\section*{Largest SCF eigenvalue of a metal slab with vacuum}

The step that linear density mixing can take in a self-consistent field (SCF) iteration is limited by the largest eigenvalue $\lambda_{\max}$ of the dielectric operator. On this page we derive $\lambda_{\max}$ for a periodically repeated metal slab with local Thomas--Fermi response. We show that it is bounded by the thickness of the metal, however long the cell is made, and we obtain the resulting mixing parameter and iteration count.

\subsection*{Premises and conventions}

We use SI units. The elementary charge is $e$, the electron mass $m$ and the Bohr radius $a_0=4\pi\varepsilon_0\hbar^2/(me^2)$. Densities $n$ are electron number densities, and potentials are potential energies of an electron. A prime means $d/dz$. The results hold under four premises.

\begin{enumerate}
\item \emph{Geometry.} The cell has period $L=d+w$ along $z$. Metal fills $|z|<d/2$ and vacuum of width $w>0$ fills $d/2<z<L-d/2$. The function $\theta(z)$ equals 1 in the metal and 0 in the vacuum. The cross-section of the cell is a square of side $a\le d$.
\item \emph{Potential.} A change of the input density changes the potential through the Hartree term, with periodic boundary conditions and no dipole correction. The exchange--correlation kernel is set to zero.
\item \emph{Response.} The metal responds locally, as a Thomas--Fermi gas of uniform density $n_0$ at zero temperature. The vacuum does not respond. The number of electrons in the cell is fixed.
\item \emph{Iteration.} The SCF map $n_{\rm in}\mapsto n_{\rm out}$ is linearised about its fixed point $n_*$ and iterated with a constant mixing parameter $\alpha>0$, without preconditioning:
\begin{equation}
n_{\rm in}^{(t+1)}=n_{\rm in}^{(t)}+\alpha\bigl(n_{\rm out}^{(t)}-n_{\rm in}^{(t)}\bigr).
\label{eq:mix}
\end{equation}
\end{enumerate}

Steps 1 to 5 treat density errors that are uniform in the plane of the slab. Step 6 shows that laterally varying errors have smaller eigenvalues than the largest one found there.

\subsection*{Step 1: the linearised map}

Let $u(z)=n_{\rm in}-n_*$ be the input error. It integrates to zero over the cell, because the electron number is fixed. The potential change $V$ that it produces is therefore a periodic solution of Poisson's equation,
\begin{equation}
-V''=\frac{e^2}{\varepsilon_0}\,u ,
\label{eq:poisson}
\end{equation}
and is determined up to a constant.

A Thomas--Fermi gas with both spins and local Fermi energy $E_F$ has density $(2mE_F/\hbar^2)^{3/2}/(3\pi^2)$. Its derivative with respect to $E_F$ at the density $n_0$ is
\begin{equation}
D=\frac{mk_F}{\pi^2\hbar^2},\qquad k_F=(3\pi^2n_0)^{1/3}.
\end{equation}
The local Fermi energy changes by $\delta\mu-V$, where $\delta\mu$ is the shift of the chemical potential, so the output density changes by $-D\theta\,(V-\delta\mu)$. This change must integrate to zero, which fixes $\delta\mu$ as the average of $V$ over the metal:
\begin{equation}
n_{\rm out}-n_*=-D\,\theta(z)\,(V-\bar V),\qquad
\bar V=\frac1d\int_{-d/2}^{d/2}V\,dz .
\label{eq:response}
\end{equation}
The free constant in $V$ cancels in $V-\bar V$. Subtracting $n_*$ from both sides of Eq.~\eqref{eq:mix} and inserting Eq.~\eqref{eq:response} gives
\begin{equation}
u^{(t+1)}=(1-\alpha\mathcal E)\,u^{(t)},\qquad
\mathcal E u=u+D\,\theta\,(V-\bar V).
\label{eq:map}
\end{equation}
This defines the dielectric operator $\mathcal E$. An eigenvector with eigenvalue $\lambda$ is multiplied by $1-\alpha\lambda$ in each iteration. The constants in Eqs.~\eqref{eq:poisson} and \eqref{eq:map} combine into the Thomas--Fermi wave number,
\begin{equation}
k_{\rm TF}^2=\frac{e^2D}{\varepsilon_0}=\frac{4k_F}{\pi a_0}.
\label{eq:ktf}
\end{equation}

\subsection*{Step 2: the spectrum is real and bounded below by 1}

For two neutral errors $u_1,u_2$ with potentials $V_1,V_2$, define the Coulomb inner product
\begin{equation}
\langle u_1,u_2\rangle=\int_{\rm cell}V_1u_2\,dz
=\frac{\varepsilon_0}{e^2}\int_{\rm cell}V_1'V_2'\,dz .
\end{equation}
The second form follows from Eq.~\eqref{eq:poisson} and an integration by parts, whose boundary terms cancel by periodicity. It shows that the product is symmetric and positive definite. We measure errors in the associated Coulomb norm and work in the space on which this norm is finite. From Eq.~\eqref{eq:map},
\begin{equation}
\langle u_1,(\mathcal E-1)u_2\rangle
=D\int_{-d/2}^{d/2}(V_1-\bar V_1)(V_2-\bar V_2)\,dz ,
\end{equation}
where $\bar V_1$ could be subtracted because $V_2-\bar V_2$ integrates to zero over the metal. The right side is symmetric in the two errors and non-negative when they coincide. Hence $\mathcal E$ is self-adjoint and its eigenvalues satisfy $\lambda\ge1$.

By Rellich's theorem, functions on a bounded interval with fixed mean and bounded $\int V'^2dz$ form a relatively compact set of square-integrable functions. The operator $\mathcal E-1$ is therefore compact. The spectral theorem for compact self-adjoint operators then supplies a complete orthogonal set of eigenvectors, and the largest eigenvalue is the maximum of the Rayleigh quotient:
\begin{equation}
\lambda_{\max}-1=k_{\rm TF}^2\,\max_V\,
\frac{\int_{-d/2}^{d/2}(V-\bar V)^2\,dz}{\int_{\rm cell}V'^2\,dz}.
\label{eq:rayleigh}
\end{equation}

\subsection*{Step 3: the eigenvalue problem as a differential equation}

Write $\phi=V-\bar V$. The equation $\mathcal Eu=\lambda u$ becomes $(\lambda-1)u=D\theta\phi$. For $\lambda>1$ the eigenvector $u$ thus vanishes in the vacuum and is proportional to $\phi$ in the metal. Substitution into Eq.~\eqref{eq:poisson} gives
\begin{equation}
\phi''+k^2\phi=0\ \ \text{(metal)},\qquad
\phi''=0\ \ \text{(vacuum)},
\end{equation}
with $k^2=k_{\rm TF}^2/(\lambda-1)$, that is,
\begin{equation}
\lambda=1+\frac{k_{\rm TF}^2}{k^2}.
\label{eq:lambda}
\end{equation}
The largest eigenvalue belongs to the smallest allowed $k>0$.

Since $u$ is bounded, it contains no sheet of charge, so $\phi$ and $\phi'$ are continuous at the surfaces. The reflection $z\to-z$ commutes with $\mathcal E$, so the eigenvectors can be chosen even or odd. Periodicity then gives $\phi(L-z)=\phi(-z)=\pm\phi(z)$: a mode has the same parity about the middle of the vacuum, $z=L/2$, as about the middle of the metal. It is therefore enough to match at $z=d/2$.

\subsection*{Step 4: matching at the surface}

\emph{Even modes.} In the metal $\phi=A\cos kz$. In the vacuum $\phi$ is linear and even about $L/2$, hence constant. Continuity of the slope requires $\sin(kd/2)=0$, so
\begin{equation}
k=\frac{2\pi j}{d},\qquad j=1,2,\dots
\label{eq:even}
\end{equation}
These cosines average to zero over the metal, as the definition of $\phi$ demands. They produce no field in the vacuum, and their eigenvalues do not depend on $w$.

\emph{Odd modes.} In the metal $\phi=A\sin kz$, whose average vanishes by symmetry. In the vacuum $\phi$ is linear and vanishes at $L/2$, a distance $w/2$ from the surface. Continuity of $\phi$ fixes it as
\begin{equation}
\phi(z)=A\sin\!\left(\frac{kd}{2}\right)\frac{L/2-z}{w/2}.
\end{equation}
Continuity of the slope requires $k\cos(kd/2)=-(2/w)\sin(kd/2)$. The sine cannot vanish here, since the cosine would have to vanish with it. Dividing by the sine gives
\begin{equation}
k\cot\frac{kd}{2}=-\frac{2}{w}.
\label{eq:odd}
\end{equation}

To order the roots, set $x=kd/2$ and $s=w/d$. Equation~\eqref{eq:odd} reads $\tan x=-sx$, and its positive solutions obey
\begin{equation}
x+\arctan(sx)=j\pi,\qquad j=1,2,\dots
\label{eq:arctan}
\end{equation}
The left side increases strictly from zero without bound, so there is one root $x_j$ for each $j$. The arctangent lies between 0 and $\pi/2$, so $(j-\tfrac12)\pi<x_j<j\pi$. The even modes lie at $x=j\pi$. Odd and even modes therefore alternate, and the first odd mode has the smallest wave number, $k_1=2x_1/d$. With Eq.~\eqref{eq:lambda} we have the result
\begin{equation}
\boxed{\;\lambda_{\max}=1+\frac{k_{\rm TF}^2}{k_1^2},\qquad
k_1\cot\frac{k_1d}{2}=-\frac2w,\qquad
\frac{\pi}{d}<k_1<\frac{2\pi}{d}.\;}
\label{eq:result}
\end{equation}

This mode is dipolar. Its density in the metal, $u=(\varepsilon_0/e^2)k_1^2A\sin k_1z$, has a single node at $z=0$ because $x_1<\pi$, so it transfers electrons from one half of the slab to the other. Its first moment per unit area is
\begin{equation}
p=\int_{-d/2}^{d/2}zu\,dz
=\frac{2\varepsilon_0A}{e^2}\,(\sin x_1-x_1\cos x_1)
=\frac{2\varepsilon_0A}{e^2}\,\frac Lw\,\sin x_1 ,
\end{equation}
where the last step uses $x_1\cos x_1=-(d/w)\sin x_1$. The slope in the vacuum, $-2A\sin x_1/w$, thus equals $-e^2p/(\varepsilon_0L)$. The mode feels the vacuum width through this field, which periodicity imposes on a cell with a dipole.

\subsection*{Step 5: dependence on the vacuum width}

Implicit differentiation of Eq.~\eqref{eq:arctan} gives
\begin{equation}
\frac{dx_1}{ds}=-\frac{x_1}{1+s+s^2x_1^2}<0 ,
\end{equation}
so $k_1$ falls and $\lambda_{\max}$ rises monotonically as vacuum is added at fixed $d$.

For thin vacuum, $\arctan(sx)=sx+O(s^3)$ gives $x_1=\pi/(1+s)+O(s^3)$, or
\begin{equation}
k_1=\frac{2\pi}{L}\left[1+O\!\left(\frac{w^3}{d^3}\right)\right],
\label{eq:thin}
\end{equation}
which tends to $2\pi/d$ as $w\to0$. For thick vacuum, the identity $\arctan y=\pi/2-\arctan(1/y)$ for $y>0$ gives $x_1=\pi/2+\arctan[1/(sx_1)]=\pi/2+2/(\pi s)+O(s^{-2})$. Then $k_1$ tends to $\pi/d$, and
\begin{equation}
\lambda_{\max}-1=\left(\frac{k_{\rm TF}d}{\pi}\right)^2
\left[1-\frac{8d}{\pi^2w}+O\!\left(\frac{d^2}{w^2}\right)\right].
\end{equation}
For every vacuum width the eigenvalue lies between the two limits,
\begin{equation}
\lambda_0\equiv1+\left(\frac{k_{\rm TF}d}{2\pi}\right)^2
<\lambda_{\max}<
1+\left(\frac{k_{\rm TF}d}{\pi}\right)^2\equiv\lambda_\infty .
\label{eq:bounds}
\end{equation}
Adding vacuum thus raises $\lambda_{\max}-1$ by less than a factor of 4, whereas at fixed $w/d$ it grows as $d^2$ without bound.

Equation~\eqref{eq:rayleigh} shows why the eigenvalue saturates. The vacuum contributes nothing to the numerator. To the denominator it contributes $(\Delta\phi)^2/w$, where $\Delta\phi=\phi(d/2)-\phi(-d/2)$. As $w\to0$ this term forces equal potentials on the two faces, and a full wavelength fits into the metal. As $w\to\infty$ the term disappears, and half a wavelength fits.

A cell of the same length filled with metal has the largest eigenvalue $\lambda_0$ with $d$ replaced by $L$,
\begin{equation}
\lambda_L=1+\left(\frac{k_{\rm TF}L}{2\pi}\right)^2 .
\label{eq:cell}
\end{equation}
Since $\arctan(sx)<sx$, Eq.~\eqref{eq:arctan} gives $k_1>2\pi/L$ and so $\lambda_{\max}<\lambda_L$. The cell-length estimate $\lambda_L$ agrees with $\lambda_{\max}$ for thin vacuum to the order shown in Eq.~\eqref{eq:thin}, but it diverges as $w\to\infty$ while $\lambda_{\max}$ stays below $\lambda_\infty$.

\subsection*{Step 6: laterally varying errors}

The model is invariant under translations in the plane, so errors with different in-plane wave vectors $\mathbf q$ do not couple. For $\mathbf q\ne0$ the potential averages to zero over the metal, so $\delta\mu=0$, and $-V''$ in Eq.~\eqref{eq:poisson} becomes $-V''+q^2V$. Repeating Step 2 gives, for any eigenvector with this $\mathbf q$,
\begin{equation}
\lambda-1=k_{\rm TF}^2\,
\frac{\int_{-d/2}^{d/2}|V|^2\,dz}{\int_{\rm cell}\bigl(|V'|^2+q^2|V|^2\bigr)\,dz}
\le\frac{k_{\rm TF}^2}{q^2}.
\end{equation}
By the first premise, $q\ge2\pi/a\ge2\pi/d>k_1$. These eigenvalues lie below that of the dipolar mode, so Eq.~\eqref{eq:result} gives the largest eigenvalue of the three-dimensional cell.

\subsection*{Step 7: consequences for mixing}

By Eq.~\eqref{eq:map}, the dipolar error changes sign in each iteration when $\alpha\lambda_{\max}>1$: the excess electrons alternate between the two halves of the slab. This is what we call charge sloshing. Its amplitude grows when $\alpha\lambda_{\max}>2$.

The eigenvalues lie in $[1,\lambda_{\max}]$ and accumulate at 1 as $k\to\infty$. Because the eigenvectors are orthogonal and complete, the worst-case factor by which one iteration multiplies the Coulomb norm of the error is
\begin{equation}
\rho=\max\bigl(|1-\alpha|,\ |1-\alpha\lambda_{\max}|\bigr).
\end{equation}
It is below 1 if and only if $\alpha<2/\lambda_{\max}$. By Eq.~\eqref{eq:bounds}, the choice $\alpha=2/\lambda_\infty$ meets this condition for every finite vacuum width. The factor is smallest when $1-\alpha=\alpha\lambda_{\max}-1$, which gives
\begin{equation}
\alpha_{\rm opt}=\frac{2}{\lambda_{\max}+1},\qquad
\rho_{\rm opt}=\frac{\lambda_{\max}-1}{\lambda_{\max}+1}.
\label{eq:opt}
\end{equation}
With this parameter, any initial error is reduced to at most a fraction $\eta$ of its norm after
\begin{equation}
N=\left\lceil\frac{\ln\eta}{\ln\rho_{\rm opt}}\right\rceil
\label{eq:count}
\end{equation}
iterations. Since $-\ln\rho_{\rm opt}=2\,\mathrm{artanh}(1/\lambda_{\max})>2/\lambda_\infty$, the count is at most $\lceil\tfrac12\lambda_\infty\ln(1/\eta)\rceil$, a bound that contains the metal thickness and not the cell length.

\subsection*{Numerical illustration: a sodium jellium film}

We model a sodium film of thickness $d$ = 30~\AA{} as jellium with an assumed density parameter $r_s$ = 4, defined by $n_0=3/[4\pi(r_sa_0)^3]$. All numbers below belong to this model. The density gives $k_F$ = 0.907~\AA$^{-1}$, and Eq.~\eqref{eq:ktf} gives $k_{\rm TF}$ = 1.48~\AA$^{-1}$. The limits in Eq.~\eqref{eq:bounds} are $\lambda_0$ = 50.7 and $\lambda_\infty$ = 199.9.

The table follows from solving Eq.~\eqref{eq:arctan} with $j=1$ and evaluating Eqs.~\eqref{eq:result}, \eqref{eq:cell}, \eqref{eq:opt} and \eqref{eq:count} with $\eta=10^{-6}$.

\begin{center}
\begin{tabular}{rrrrrr}
\hline
$w$ (\AA) & $k_1d/\pi$ & $\lambda_{\max}$ & $\lambda_L$ & $\alpha_{\rm opt}$ & $N$\\
\hline
5 & 1.729 & 67.5 & 68.7 & 0.0292 & 467\\
10 & 1.563 & 82.4 & 89.4 & 0.0240 & 570\\
20 & 1.384 & 104.8 & 139.1 & 0.0189 & 724\\
30 & 1.292 & 120.3 & 199.9 & 0.0165 & 831\\
50 & 1.197 & 139.9 & 354.7 & 0.0142 & 967\\
100 & 1.109 & 162.9 & 934.9 & 0.0122 & 1125\\
\hline
\end{tabular}
\end{center}

From the first row to the last, the cell grows from 35~\AA{} to 130~\AA{} and $\lambda_L$ rises by a factor of 13.6, while $\lambda_{\max}$ rises by a factor of 2.41. The cell-length estimate is too high by 1.7\% in the first row and by a factor of 5.74 in the last.

Step 5 showed that the largest eigenvalue saturates as vacuum is added, and the figure illustrates this by plotting $\lambda_{\max}$ and $\lambda_L$ against $w$ on logarithmic axes, at fixed $d$ = 30~\AA{} and $r_s$ = 4. For thin vacuum the two curves coincide and start just above $\lambda_0$ = 50.7. As the vacuum widens they separate: $\lambda_L$ grows without bound, while $\lambda_{\max}$ levels off and approaches $\lambda_\infty$ = 199.9 from below.

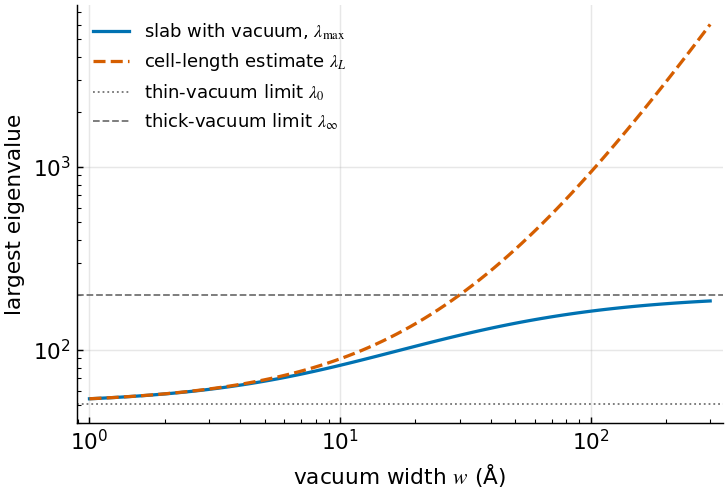

The bounded rise still affects the choice of $\alpha$. The optimum for $w$ = 5~\AA{}, 0.0292, exceeds the stability limit $2/\lambda_{\max}$ = 0.0123 for $w$ = 100~\AA{}, so the dipolar error would grow if that setting were carried over to the longer cell. Any $\alpha$ below $2/\lambda_\infty$ = 0.01000, a value fixed by the density and thickness of the film, converges for every vacuum width.